# Contrast and offset of a self-referencing interferometer

**Student:** I have a silicon mark with a blazed profile. One first order carries 10 times the intensity of the other. If I overlap the image with a copy of itself turned by half a turn, won't the strong order pull the measured position to its side?

**Lecturer:** Let us derive the signal and see where the two magnitudes enter. These are the premises.

1. The mark has lines parallel to $y$ and period $P$. We fix a reference point on it, for instance a wall of the profile. Its coordinate is $x_0$, measured from the rotation axis of the interferometer.
2. A monochromatic plane wave falls on the mark at normal incidence. The field is treated as a scalar with time factor $e^{-i\omega t}$.
3. The optics pass the orders $+n$ and $-n$, with $n\ge 1$, with equal transmission, and block the rest. The image is upright at unit magnification.
4. The interferometer adds the image field $u(x,y)$ and its rotated copy $u(-x,-y)$ with equal factors, set to 1.
5. The mark fills the detected area, which spans a whole number of periods. The signal $S$ is the mean of the intensity over that area.

**Student:** Then write the field, with the position in it.

**Lecturer:** Let $q=2\pi n/P$, and let $a_+$ and $a_-$ be the complex amplitudes of the two orders, both nonzero, when the reference point sits at $x_0=0$. At normal incidence the incident phase is the same at every $x$, so moving the mark merely translates the diffracted field:

$$u(x)=a_+e^{iq(x-x_0)}+a_-e^{-iq(x-x_0)}=A\,e^{iqx}+B\,e^{-iqx},$$

$$A=a_+e^{-iqx_0},\qquad B=a_-e^{iqx_0}.$$

The field does not depend on $y$, so the half-turn acts as $x\to-x$.

**Student:** So the copy swaps the two orders.

**Lecturer:** Yes, and the sum is

$$u(x)+u(-x)=(A+B)\left(e^{iqx}+e^{-iqx}\right)=2(A+B)\cos qx .$$

The mean of $4\cos^2 qx$ over whole periods is 2. Hence

$$S=2|A+B|^2=2\left(|a_+|^2+|a_-|^2\right)+4\,\mathrm{Re}(AB^*).$$

Now $AB^*=a_+a_-^*e^{-2iqx_0}$. Define $\psi=\arg(a_+a_-^*)$. Then

$$S(x_0)=2\left(|a_+|^2+|a_-|^2\right)\left[1+C\cos(2qx_0-\psi)\right],$$

$$C=\frac{2|a_+a_-|}{|a_+|^2+|a_-|^2}.$$

**Student:** You call $C$ the contrast. I define contrast as $(S_{\max}-S_{\min})/(S_{\max}+S_{\min})$.

**Lecturer:** The cosine runs between $1$ and $-1$ as the mark is scanned, so $S_{\max}$ and $S_{\min}$ are proportional to $1+C$ and $1-C$. Your quotient is $2C/2=C$.

With the intensity ratio $\rho=|a_-|^2/|a_+|^2$, division of numerator and denominator by $|a_+|^2$ gives

$$C=\frac{2\sqrt{\rho}}{1+\rho},\qquad 1-C=\frac{(\sqrt{\rho}-1)^2}{1+\rho}.$$

The second form shows that $C=1$ requires $\rho=1$. Any imbalance lowers the contrast, and replacing $\rho$ by $1/\rho$ leaves it unchanged.

**Student:** And the position?

**Lecturer:** The signal is largest when $2qx_0-\psi$ is a multiple of $2\pi$:

$$x_0=\Delta+m\frac{P}{2n},\qquad \Delta=\frac{\psi}{2q}=\frac{P}{4\pi n}\,\psi,\qquad m\ \text{integer}.$$

I call $\Delta$ the offset: it is the true coordinate of the reference point at a signal maximum. A sensor that assigns the coordinate zero to that maximum reports a position that is wrong by $-\Delta$. The magnitudes $|a_+|$ and $|a_-|$ stand in the mean level and in $C$, but not in $\Delta$.

The maxima stay at the same mark positions while the modulation shrinks as the orders become more unequal. The curves show the signal divided by its mean level for the first orders, $n=1$, with $\psi=0$ held fixed and intensity ratios $\rho=1$, 10 and 100.

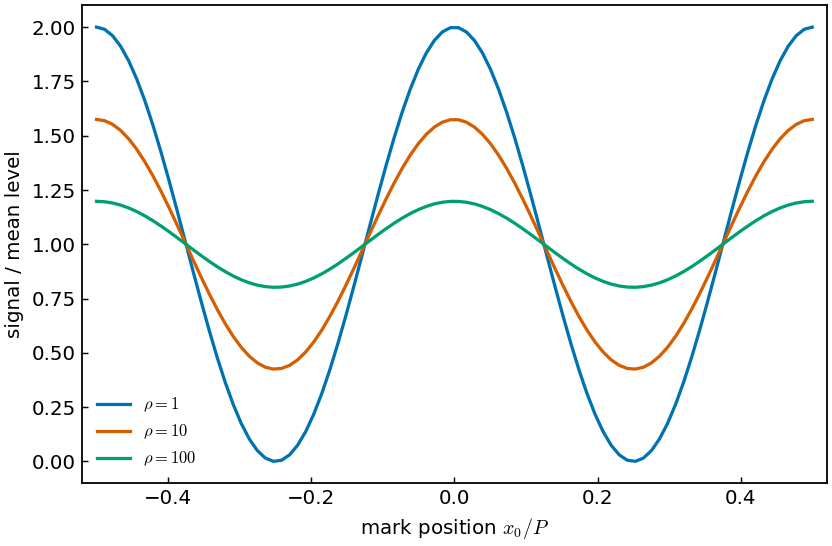

**Student:** I still don't see it. The strong order dominates the sum $A+B$, so it should dominate the position.

**Lecturer:** Draw $A$ and $B$ as arrows in the complex plane. When $x_0$ grows, $A$ turns clockwise and $B$ counterclockwise, both at the rate $q$, and their lengths stay fixed. The sum is longest when the arrows point the same way. That condition compares directions. If you stretch one arrow, the moment of alignment does not change.

The opposite rotations also explain the signal period. The angle between the arrows changes at the rate $2q$, so one cycle takes $2\pi/(2q)=P/(2n)$.

**Student:** But the centre of gravity of the light in the pupil does lie closer to the strong order.

**Lecturer:** Before the copies are combined, that centre of gravity depends on $|A|^2=|a_+|^2$ and $|B|^2=|a_-|^2$. Neither contains $x_0$. It reports the imbalance and carries no information on the position of the mark.

**Student:** Suppose my electronics trigger when $S$ crosses a fixed level $S_t$. Then a change of magnitudes does move my reading.

**Lecturer:** It can, and the formula shows how. Write $\bar S=2(|a_+|^2+|a_-|^2)$. If the level lies between the minimum and the maximum, the crossings next to the maximum at $\Delta$ are

$$x_0=\Delta\pm\frac{1}{2q}\arccos\!\left[\frac{S_t/\bar S-1}{C}\right].$$

A single crossing depends on $\bar S$ and $C$, hence on the magnitudes. The midpoint of the pair is $\Delta$ and does not. So the statement about the offset refers to the phase of the fitted cosine, or equally to the maximum or the midpoint.

**Student:** You assumed a perfect interferometer. Let one arm be weaker and have a phase error.

**Lecturer:** Replace premise 4 by complex factors $t_1$ for the image and $t_2$ for the rotated copy, not both zero. The field is then

$$t_1u(x)+t_2u(-x)=(t_1A+t_2B)e^{iqx}+(t_1B+t_2A)e^{-iqx}.$$

The two exponentials are orthogonal over whole periods, so

$$S=|t_1A+t_2B|^2+|t_1B+t_2A|^2 .$$

The cross terms are

$$2\,\mathrm{Re}(t_1t_2^*AB^*)+2\,\mathrm{Re}(t_1t_2^*BA^*).$$

A number and its complex conjugate have the same real part, so the second term equals $2\,\mathrm{Re}(t_1^*t_2AB^*)$. Together they give

$$2\,\mathrm{Re}\!\left[(t_1t_2^*+t_1^*t_2)AB^*\right]=4\,\mathrm{Re}(t_1t_2^*)\,\mathrm{Re}(AB^*),$$

because the bracket $t_1t_2^*+t_1^*t_2=2\,\mathrm{Re}(t_1t_2^*)$ is real. The complete signal is

$$S=\left(|t_1|^2+|t_2|^2\right)\left(|a_+|^2+|a_-|^2\right)\left[1+\eta C\cos(2qx_0-\psi)\right],$$

$$\eta=\frac{2\,\mathrm{Re}(t_1t_2^*)}{|t_1|^2+|t_2|^2}.$$

For $\eta>0$ the contrast is multiplied by $\eta$ and the maxima stay in place. For $\eta<0$ maxima and minima change roles, which is a shift by half a signal period, $P/(4n)$. For $\eta=0$ the signal has no modulation.

**Student:** The two output beams have different brightness when the orders are unequal and the arms differ. Why should their phase errors cancel?

**Lecturer:** Their constant parts differ, but the cancellation concerns the oscillating parts. With $\tau=\arg(t_1t_2^*)$ these are

$$2|t_1t_2a_+a_-|\cos(2qx_0-\psi-\tau)\quad\text{and}\quad 2|t_1t_2a_+a_-|\cos(2qx_0-\psi+\tau).$$

They have the same amplitude and opposite phase errors, so their sum is centred on $\psi$. This uses the detection of both beams with equal weight. One beam alone would have its maximum displaced by $\pm\tau/(2q)$.

**Student:** What if the mark lies a little higher?

**Lecturer:** Let it rise by $\zeta$, with $k=2\pi/\lambda$ the wavenumber. The incident wave contributes the factor $e^{-ik\zeta}$. Each outgoing order contributes $e^{-ik_z\zeta}$ with $k_z=\sqrt{k^2-q^2}$, which is the same for $+n$ and $-n$. For propagating orders $k_z$ is real, so the common phase factor cancels in $a_+a_-^*$. Neither $C$ nor $\Delta$ changes under the stated premises.

**Student:** Then here is my real objection. A blazed mark has no mirror symmetry, so what does "the position of the mark" mean?

**Lecturer:** It means the position of the reference point that we chose in premise 1. Choose another one, a distance $s$ to the right on the same mark, so that $x_0'=x_0+s$. The same field must be written with new amplitudes:

$$a_\pm e^{\pm iq(x-x_0)}=a_\pm e^{\pm iqs}\,e^{\pm iq(x-x_0')}.$$

Hence $a_\pm'=a_\pm e^{\pm iqs}$, and therefore

$$\psi'=\psi+2qs,\qquad \Delta'=\Delta+s .$$

The offset follows the reference point, as a coordinate must. The difference of the offsets at two wavelengths, for the same order and the same mark, does not depend on $s$.

**Student:** Now give me the amplitudes of a blazed mark. I expect the asymmetry to produce some phase.

**Lecturer:** Take a model in which each surface point at height $h$ reflects with the same factor $r$ and a local phase. The incident wave $e^{-ikz}$ reaches the surface as $e^{-ikh}$. The reflected wave $\mathcal R e^{ikz}$ must equal $r e^{-ikh}$ there, which gives $\mathcal R=r e^{-2ikh}$. With $\xi$ measured from the reference point, the amplitude of order $j$ is the Fourier coefficient

$$a_j=\frac{r}{P}\int_0^P e^{-2ikh(\xi)}\,e^{-2\pi ij\xi/P}\,d\xi .$$

The silicon enters through $r$. Since $r$ is common to both orders, it cancels in $C$ and in $\psi$.

For a sawtooth, put the reference point at the wall and let the facet rise as $h=d\,\xi/P$ to the depth $d$. With $v=\xi/P$ and $b=kd=2\pi d/\lambda$,

$$a_j=r\int_0^1e^{-2i(b+\pi j)v}\,dv=r\,e^{-i(b+\pi j)}\,\frac{\sin(b+\pi j)}{b+\pi j}=r\,e^{-ib}\,\frac{\sin b}{b+\pi j}.$$

The last step uses $e^{-i\pi j}=(-1)^j$ and $\sin(b+\pi j)=(-1)^j\sin b$.

**Student:** So for the first orders the quotient is real!

**Lecturer:** It is

$$\frac{a_{+1}}{a_{-1}}=\frac{b-\pi}{b+\pi}.$$

For $0<b<\pi$ this is negative, so $\psi=\pi$ whatever the depth in this range. The order $-1$ is the stronger one, with

$$\rho=\left(\frac{\pi+b}{\pi-b}\right)^2,\qquad b=\pi\,\frac{\sqrt\rho-1}{\sqrt\rho+1},\qquad d=\frac{\lambda}{2}\,\frac{\sqrt\rho-1}{\sqrt\rho+1}.$$

With the wall as reference point, $\Delta=P/4$. Move the reference point a quarter period to the left of the wall, so $s=-P/4$, and the offset is zero. Changing the depth changes $\rho$ and $C$, yet the offset stays zero.

**Student:** Is that luck?

**Lecturer:** It follows from a symmetry. Measured from the middle of the facet, the height is a constant $c/2$ plus an odd function $o(\xi)$. Then

$$a_j=r\,e^{-ikc}\,\frac1P\int_{-P/2}^{P/2}e^{-i[2k\,o(\xi)+2\pi j\xi/P]}\,d\xi .$$

The bracket is odd, so its sine integrates to zero and the integral is real. Both orders share the prefactor. Hence $a_+a_-^*$ is real, and $\psi$ is $0$ or $\pi$. Such a profile can have very different $|a_+|$ and $|a_-|$ without any continuous drift of the offset.

**Student:** Then break the symmetry.

**Lecturer:** Leave a flat land at the bottom, beside the wall. It occupies the fraction $g$ of the period:

$$h=0\quad(0<v<g),\qquad h=d\,\frac{v-g}{1-g}\quad(g<v<1).$$

An odd profile would need a matching flat part at the top, and there is none. Let $\beta=2kd=4\pi d/\lambda$ and $\kappa=\beta/(1-g)$. Integrating the two parts gives, for $j=\pm1$ and $\kappa+2\pi j\ne0$,

$$\frac{a_j}{r}=\frac{1-e^{-2\pi ijg}}{2\pi ij}+\frac{e^{-2\pi ijg}-e^{-i\beta}}{i(\kappa+2\pi j)} .$$

In the second term the phase at the upper end is $\kappa(1-g)=\beta$, and $e^{-2\pi ij}=1$. For $g=0$ the first term vanishes and the second returns the sawtooth, since $\beta=2b$.

**Student:** Put in numbers, with my imbalance.

**Lecturer:** Take $P=$ 2000 nm, a first wavelength of 633 nm and a second of 532 nm. Both are shorter than the period, so the first orders propagate. We compare two model silicon marks: the sawtooth, and a mark with an assumed land fraction $g=$ 0.2. Each gets the depth that makes $\rho=$ 10 at the first wavelength.

For the sawtooth the formula gives $d=$ 164 nm. For the mark with a land, the equation $|a_{-1}|^2=\rho\,|a_{+1}|^2$ has a root between $\beta=3$ and $\beta=4$, namely $\beta=$ 3.336. This means $d=\beta\lambda/(4\pi)=$ 168 nm.

Both marks then have the contrast

$$C=\frac{2\sqrt\rho}{1+\rho},$$

which is 0.575.

For the offset, keep the reference point a quarter period to the left of the wall. With $\chi=\arg(-a_{+1}a_{-1}^*)$, which is $\psi-\pi$ up to a multiple of $2\pi$, the offset is

$$\Delta'=\frac{P}{4\pi}\,\chi .$$

At the first wavelength the mark with a land has $\chi=$ −0.102 rad. At the second wavelength the depths stay fixed, so $b$ and $\beta$ scale as $1/\lambda$. The sawtooth still has $b<\pi$, so its offset remains zero.

| Mark | Wavelength (nm) | $\rho$ | $C$ | $\Delta'$ (nm) |
|---|---|---|---|---|
| Sawtooth | 633 | 10 | 0.575 | 0 |
| Sawtooth | 532 | 18.0 | 0.447 | 0 |
| With land | 633 | 10 | 0.575 | −16.3 |
| With land | 532 | 18.8 | 0.438 | −0.995 |

**Student:** The first and third rows have the same imbalance and the same contrast, but different offsets.

**Lecturer:** And the first two rows have different imbalances but the same offset. The phase of $a_+a_-^*$ decides, not the ratio of the magnitudes.

**Student:** I could still move the reference point on the mark with a land and make its first offset vanish.

**Lecturer:** You could, but the same $s$ would be added at the second wavelength. The change of offset from the first colour to the second is 15.3 nm for the mark with a land, for every choice of reference point. For the sawtooth it is zero, although its intensity ratio changes from 10 to 18.0.